\section*{Question}

A model layer of the dilute nitride GaAsN has a tail of localised electron states below its conduction band. The depth $E$ of a state is counted downward from the top of the tail, so a larger $E$ means a more strongly bound electron. The number of tail states per volume that are deeper than $E$ is
\begin{equation}
N(E)=N_0\,e^{-E/E_0},\qquad E\ge 0 .
\label{eq:tail}
\end{equation}
Here $N_0$ is the total density of tail states and $E_0$ is the width of the tail. At time $t=0$ electrons are placed near $E=0$, and they then move by hopping at temperature $T$.

\begin{enumerate}
\item[(a)] Find the typical distance to a site at least as deep as $E$. [3 marks]
\item[(b)] Find the depth $E(t)$ reached by downward hops. [4 marks]
\item[(c)] Find the depth $E_t$ at which the fastest upward hop ends, and show that it does not depend on the starting depth. [6 marks]
\item[(d)] Find the time at which upward hops take over, and the release depth after that time. [4 marks]
\item[(e)] Evaluate the results for the model layer. [3 marks]
\end{enumerate}

\section*{Premises}

\begin{enumerate}
\item The sites are placed at random and independently in three dimensions, and their energies are independent of their positions.
\item The electrons are so few that every target site is empty. They do not interact, recombine or travel in the band.
\item The localised wave functions fall off as $e^{-r/a}$. A hop over a distance $R$ from depth $E_i$ to depth $E$ has the Miller--Abrahams rate
\begin{equation}
\nu=\nu_0\,e^{-2R/a}\times
\begin{cases}
1, & E\ge E_i,\\[2pt]
e^{-(E_i-E)/kT}, & E<E_i ,
\end{cases}
\label{eq:ma}
\end{equation}
with a constant attempt frequency $\nu_0$.
\item A hop with target depth $E$ is assigned the typical distance $R(E)$ to the nearest site at least as deep as $E$, and the energy difference $E_i-E$ if it goes upward.
\item A site counts as emptied at time $t$ if its fastest hop has $\nu t>1$. The depth reached at time $t$ is therefore defined by $\nu t=1$.
\end{enumerate}

The logarithm of time is abbreviated as $\ell=\ln(\nu_0t)$.

\section*{Solution (a): typical distance}

Equation \eqref{eq:tail} is a cumulative density. The density of states per energy is its negative derivative,
\begin{equation}
g(E)=-\frac{dN}{dE}=\frac{N_0}{E_0}\,e^{-E/E_0},
\label{eq:dos}
\end{equation}
and integrating $g$ from $E$ to infinity returns $N(E)$.

A sphere of radius $R$ contains on average $4\pi R^3N(E)/3$ sites at least as deep as $E$. The typical distance is defined by setting this number to one:
\begin{equation}
R(E)=\left[\frac{4\pi N(E)}{3}\right]^{-1/3}=R_0\,e^{E/3E_0},
\qquad
R_0=\left(\frac{4\pi N_0}{3}\right)^{-1/3}.
\label{eq:R}
\end{equation}
The factor 3 in the exponent comes from the cube root. The deeper the required site, the farther away it is.

The mean distance to the nearest such site differs from $R(E)$ by a constant factor. For random sites the probability of finding none within $r$ is $\exp[-(r/R)^3]$, so the mean distance is
\begin{equation}
\int_0^\infty e^{-(r/R)^3}\,dr=\Gamma\!\left(\tfrac43\right)R .
\label{eq:mean}
\end{equation}
The effect of this factor on the results is found at the end of part (d).

\section*{Solution (b): downward hops}

An electron at depth $E$ can hop without thermal activation to any deeper site. The nearest of these is at the typical distance $R(E)$, so equation \eqref{eq:ma} gives
\begin{equation}
\nu_\downarrow(E)=\nu_0\exp\!\left[-\frac{2R(E)}{a}\right].
\label{eq:down}
\end{equation}
The condition $\nu_\downarrow t=1$ means $2R(E)/a=\ell$. With equation \eqref{eq:R},
\begin{equation}
R_0\,e^{E/3E_0}=\frac{a}{2}\,\ell .
\end{equation}
Dividing by $R_0$ and taking the logarithm gives the first result,
\begin{equation}
\boxed{\;E(t)=3E_0\ln\!\left[\frac a2\left(\frac{4\pi N_0}{3}\right)^{1/3}\ln(\nu_0t)\right].\;}
\label{eq:Et}
\end{equation}
Depths in the tail require $E(t)\ge0$, so the formula starts at $\ell=2R_0/a$. Temperature does not enter it.

The waiting times show why a criterion for the latest hop can stand for the whole descent. Since energies and positions are independent, the depth $E'$ of the site found by a downward hop has the distribution
\begin{equation}
\frac{g(E')}{N(E)}=\frac{1}{E_0}\,e^{-(E'-E)/E_0},\qquad E'>E .
\end{equation}
Its mean gain in depth is $E_0$. A gain of $E_0$ multiplies $R$ by $e^{1/3}$, and the waiting time $\tau=1/\nu_\downarrow$ changes by the factor
\begin{equation}
\frac{\tau(E+E_0)}{\tau(E)}=\exp\!\left[\frac{2R(E)}{a}\left(e^{1/3}-1\right)\right].
\label{eq:ratio}
\end{equation}
This factor is greater than one and grows with depth. When it is large, the newest wait is much longer than the one before it.

\section*{Solution (c): upward hops and the transport energy}

Let the electron sit at depth $E_i$ and hop upward to a target depth $E<E_i$. By premises 3 and 4 the rate is $\nu_0e^{-S}$ with
\begin{equation}
S(E)=\frac{2R(E)}{a}+\frac{E_i-E}{kT}.
\label{eq:S}
\end{equation}
The two terms compete. A shallower target is closer but costs more energy. The fastest hop has the smallest $S$, and the starting depth enters $S$ as an additive constant. The stationary point therefore obeys a condition without $E_i$:
\begin{equation}
\frac{dS}{dE}=\frac{2}{a}\,\frac{R(E)}{3E_0}-\frac1{kT}=0
\quad\Longrightarrow\quad
R(E_t)=\frac{3E_0\,a}{2kT}.
\label{eq:stat}
\end{equation}
Inserting $R(E_t)=R_0e^{E_t/3E_0}$ and taking the logarithm gives the transport energy,
\begin{equation}
\boxed{\;E_t=3E_0\ln\!\left[\frac{3E_0}{2kT}\left(\frac{4\pi N_0a^3}{3}\right)^{1/3}\right].\;}
\label{eq:transport}
\end{equation}

To show that this is the minimum, and to find when an upward hop beats a downward one, measure depth from $E_t$ with
\begin{equation}
x=\frac{E-E_t}{3E_0},\qquad x_i=\frac{E_i-E_t}{3E_0}.
\end{equation}
Equation \eqref{eq:stat} gives $2R(E)/a=(3E_0/kT)\,e^x$, so
\begin{equation}
S=\frac{3E_0}{kT}\left(e^x-x+x_i\right).
\label{eq:Sx}
\end{equation}
The derivative of $e^x-x$ is $e^x-1$. It is negative for $x<0$ and positive for $x>0$, so $e^x-x$ has its single minimum, equal to 1, at $x=0$. There are two cases.

\textit{Start below the transport energy, $x_i>0$.} The target $x=0$ is an upward hop, and it has the smallest exponent,
\begin{equation}
S_{\min}=\frac{3E_0}{kT}(1+x_i)=\frac{E_i-E_t+3E_0}{kT}.
\label{eq:Smin}
\end{equation}
The downward hop from the same site has the exponent $(3E_0/kT)\,e^{x_i}$. Since $e^{x_i}>1+x_i$, the upward hop is faster.

\textit{Start above the transport energy, $x_i<0$.} Every upward target has $x<x_i<0$, where $e^x-x$ decreases with $x$. Hence $e^x-x+x_i>e^{x_i}$, and every upward hop is slower than the downward hop.

Electrons shallower than $E_t$ thus sink, and electrons deeper than $E_t$ hop up to $E_t$, whatever their starting depth. The target lies inside the tail if $E_t>0$, which requires
\begin{equation}
kT<\frac{3E_0}{2}\,\frac{a}{R_0}.
\label{eq:range}
\end{equation}

The width of the rate's peak around $E_t$ follows from the second derivative of $S$ at $E_t$:
\begin{equation}
\left.\frac{d^2S}{dE^2}\right|_{E_t}=\frac{2}{a}\,\frac{R(E_t)}{9E_0^2}=\frac{1}{3E_0kT}.
\end{equation}
To second order in $E-E_t$ the rate is proportional to $\exp[-(E-E_t)^2/(6E_0kT)]$, a Gaussian with standard deviation $\sqrt{3E_0kT}$.

Differentiating equation \eqref{eq:transport} gives $dE_t/dT=-3E_0/T$. The transport energy moves deeper into the tail on cooling.

\section*{Solution (d): takeover time and later release}

Downward hops carry the electrons to $E_t$ at the time $t_c$ for which $E(t_c)=E_t$. At that time $2R(E_t)/a=\ln(\nu_0t_c)$, and equation \eqref{eq:stat} gives
\begin{equation}
\boxed{\;\ln(\nu_0t_c)=\frac{3E_0}{kT}.\;}
\label{eq:tc}
\end{equation}
The site density and the decay length have cancelled.

For $t>t_c$ the fastest hop from the depth reached is the upward one. The release depth $E_r(t)$ follows from $S_{\min}=\ell$ with $E_i=E_r$ in equation \eqref{eq:Smin}:
\begin{equation}
E_r(t)=E_t+kT\ln(\nu_0t)-3E_0 .
\label{eq:Er}
\end{equation}
At $t_c$ this equals $E_t$, so the two laws join. Their slopes agree too, because equation \eqref{eq:Et} gives $dE/d\ell=3E_0/\ell$, which is $kT$ at $\ell=3E_0/kT$.

With $y=kT\ell/3E_0$ the two laws read
\begin{equation}
E(t)-E_t=3E_0\ln y,\qquad E_r(t)-E_t=3E_0\,(y-1).
\end{equation}
For $y>1$ one has $y-1>\ln y$. After $t_c$, release by upward hops therefore empties sites to a greater depth than downward hops alone would.

Finally, let every typical distance be multiplied by a constant $b$, for instance $b=\Gamma(4/3)$ from equation \eqref{eq:mean}. Then $R_0$ becomes $bR_0$, and both $E(t)$ and $E_t$ change by $-3E_0\ln b$. Equation \eqref{eq:tc} does not contain $R_0$ and keeps its form.

\section*{Solution (e): numerical illustration}

The parameters of the GaAsN model layer are assumed: $E_0=10\,\mathrm{meV}$, $N_0=0.001\,\mathrm{nm}^{-3}$, $a=5\,\mathrm{nm}$ and $\nu_0=1\,\mathrm{ps}^{-1}$. The temperature is $T=20\,\mathrm{K}$, which gives $kT=1.72\,\mathrm{meV}$.

\textit{Range.} Equation \eqref{eq:R} gives $R_0=6.20\,\mathrm{nm}$. The bound on $kT$ in \eqref{eq:range} is $12.1\,\mathrm{meV}$, so the transport energy lies inside the tail.

\textit{Transport energy.} Equation \eqref{eq:transport} gives
\begin{equation}
E_t=3\times 10\,\mathrm{meV}\times\ln(7.01)=58.4\,\mathrm{meV}.
\end{equation}
The hop length there is $R(E_t)=43.5\,\mathrm{nm}$, and the standard deviation of the Gaussian for the rate is $7.19\,\mathrm{meV}$. Using the mean distance \eqref{eq:mean} in place of the typical one would make $E_t$ deeper by $3.40\,\mathrm{meV}$.

\textit{Takeover.} Equation \eqref{eq:tc} gives $\ln(\nu_0t_c)=17.4$ and $t_c=0.0363\,\mathrm{ms}$. At this depth the ratio of successive waiting times in equation \eqref{eq:ratio} is $979$.

\textit{Before and after.} At $t=1\,\mathrm{ns}$, which is earlier than $t_c$, downward hops have reached $E(t)=30.7\,\mathrm{meV}$. At $t=1\,\mathrm{ms}$, which is later than $t_c$, the release depth is $E_r(t)=64.2\,\mathrm{meV}$; downward hops alone would have given $63.7\,\mathrm{meV}$.

\textit{Two starting depths.} The exponents for electrons that start below $E_t$ are:

\begin{center}
\begin{tabular}{ccc}
$E_i$ (meV) & fastest upward hop, $S_{\min}$ & downward hop, $2R(E_i)/a$\\
\hline
$70$ & $24.1$ & $25.6$\\
$80$ & $29.9$ & $35.7$
\end{tabular}
\end{center}

In both rows the upward hop has the smaller exponent and is the faster one. Both electrons end at the same depth, $E_t=58.4\,\mathrm{meV}$.

The exponent $\ln(\nu_0/\nu)$ of the hopping rate is plotted against the target depth $E$ for the starting depths $E_i=70\,\mathrm{meV}$ and $80\,\mathrm{meV}$, with $T=20\,\mathrm{K}$, $E_0=10\,\mathrm{meV}$, $N_0=0.001\,\mathrm{nm}^{-3}$ and $a=5\,\mathrm{nm}$ held fixed. The deeper start raises the upward branch by a constant, so both curves have their minimum at $E_t$. Each curve has a kink at its own $E_i$, beyond which the hop goes downward and only the distance term remains.

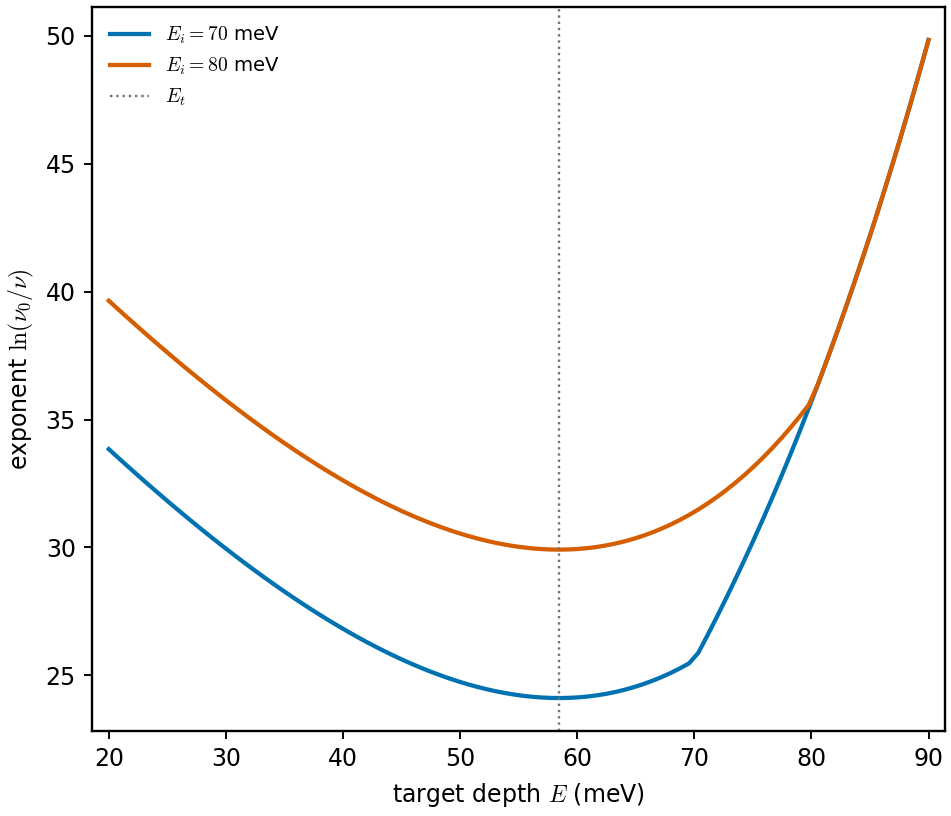

